# Which changes speed up corrosion in a differential aeration cell?

**Question.** Two pads of the same wiring metal are wired together under a water film. Pad A, of area $A_a=$ 1 mm², is bare and dissolves. Pad C, of area $A_c=$ 4 mm², is passive. The oxygen concentration at A is 0.25 times that at C. What happens to the dissolution current density $i_a$ on A if I make one of these changes?

1. Quadruple the area of C.
2. Halve the area of A.
3. Halve the oxygen concentration at C.
4. Raise the oxygen at A to the level at C.

Does stirring matter?

**Answer.** Take a model in which C does not dissolve, A stays active, oxygen reduction follows the same law on both pads, and both sit at one potential $E$. Currents are counted as positive magnitudes.

### Reasoning

Dissolution on A must supply every electron that oxygen consumes on either pad. Per unit area of A, the oxygen supply is measured by

$$S=x_A+x_C\frac{A_c}{A_a},$$

where $x_A,x_C$ are concentrations relative to the original one at C. Changes 1, 2 and 4 raise $S$, so $i_a$ rises. Change 3 lowers both. Change 4 removes the oxygen difference and still speeds up the attack, because A remains the sole anode.

In a stagnant film with diffusion-limited reduction, $i_a$ follows $S$ proportionally. In a stirred film with Tafel kinetics, a larger $S$ raises $E$, which slows reduction, so the response is weaker.

### Calculation

**Stirred film.** Let the surface concentrations equal the bulk ones, and let the reduction rate at fixed $E$ be proportional to concentration. With natural-log slopes $b_a,b_c$, and $i_{0c}$ defined at the fixed potential $E_c$ for $x=1$,

$$I=A_a i_{0a}e^{(E-E_a)/b_a}=A_aS\,i_{0c}e^{-(E-E_c)/b_c}.$$

Take logarithms, multiply by $b_a$ and $b_c$ respectively, and add. $E$ cancels:

$$\ln I=\frac{E_c-E_a+b_a\ln(A_ai_{0a})+b_c\ln(A_aS\,i_{0c})}{b_a+b_c},$$

with currents inside logarithms in amperes. Dividing $I$ by $A_a$ gives

$$i_a\propto S^{s},\qquad s=\frac{b_c}{b_a+b_c}.$$

Without oxygen at A, this is the area law $i_a\propto(A_c/A_a)^s$.

Assumed parameters are $b_a=$ 25 mV, $b_c=$ 50 mV, $E_a=$ −0.4 V, $E_c=$ 0.6 V (same reference), $i_{0a}=$ 0.001 A/m² and $i_{0c}=$ 10⁻⁸ A/m². They give $s=$ 0.667 and an initial $i_a=$ 0.752 A/m².

**Stagnant film.** With equal diffusion-layer thickness on both pads, the limiting current density is $i_Lx$, so

$$i_a=i_LS.$$

For equal oxygen, $x_A=x_C=1$, this is the catchment rule $i_a=i_L(1+A_c/A_a)$. An assumed $i_L=$ 0.02 A/m² gives an initial $i_a=$ 0.0850 A/m².

The table lists the factors by which $i_a$ changes. The potential shift follows from the anodic law as $\Delta E=b_a\ln(i_a'/i_a)$, where the prime marks the new value.

| Change | Stagnant: factor | Stirred: factor | Stirred: $\Delta E$ (mV) |
|---|---:|---:|---:|
| 1. C area × 4 | 3.82 | 2.45 | 22.4 |
| 2. A area ÷ 2 | 1.94 | 1.56 | 11.1 |
| 3. Oxygen at C ÷ 2 | 0.529 | 0.654 | −10.6 |
| 4. Oxygen at A raised to C | 1.18 | 1.11 | 2.71 |

So stirring changes the size of each relative response, but not its sign. In change 2 the *total* dissolution current falls, to 0.971 (stagnant) or 0.778 (stirred) of its initial value, while the smaller pad is attacked faster per unit area.

The stirred curve is flatter than the stagnant line and crosses it where $S$ is unchanged, so stirring weakens both the rise and the fall of $i_a$. Plotted is the factor by which $i_a$ changes against the factor by which $S$ changes, with $b_a=$ 25 mV and $b_c=$ 50 mV held fixed. From left to right, the pairs of points mark changes 3, 4, 2 and 1.

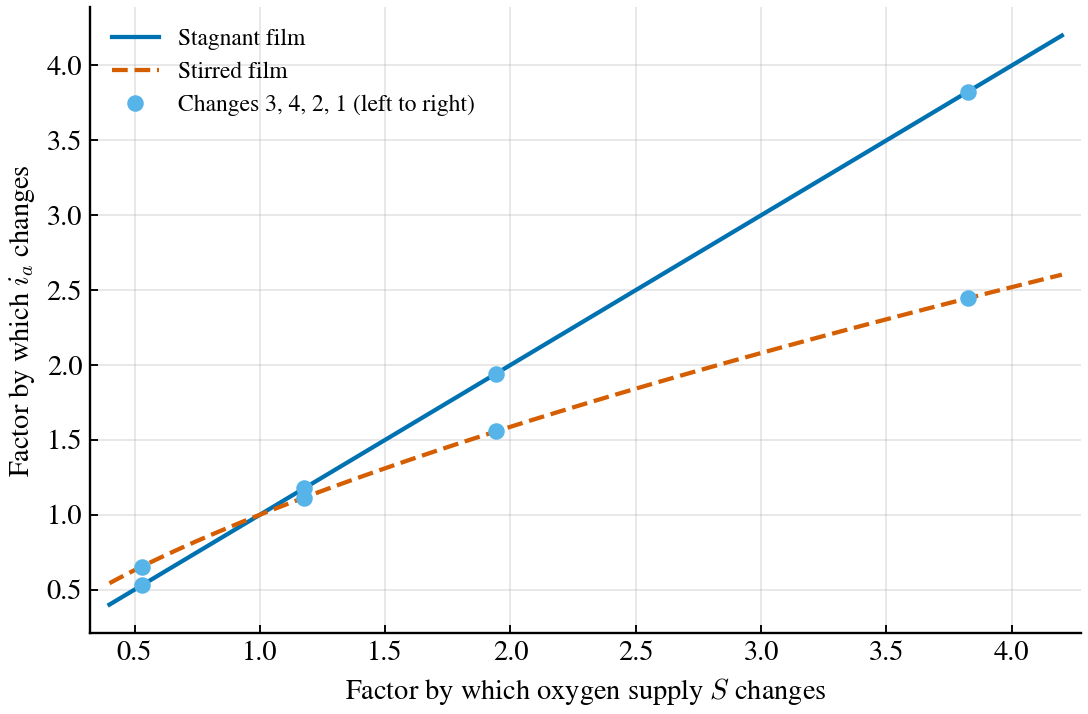

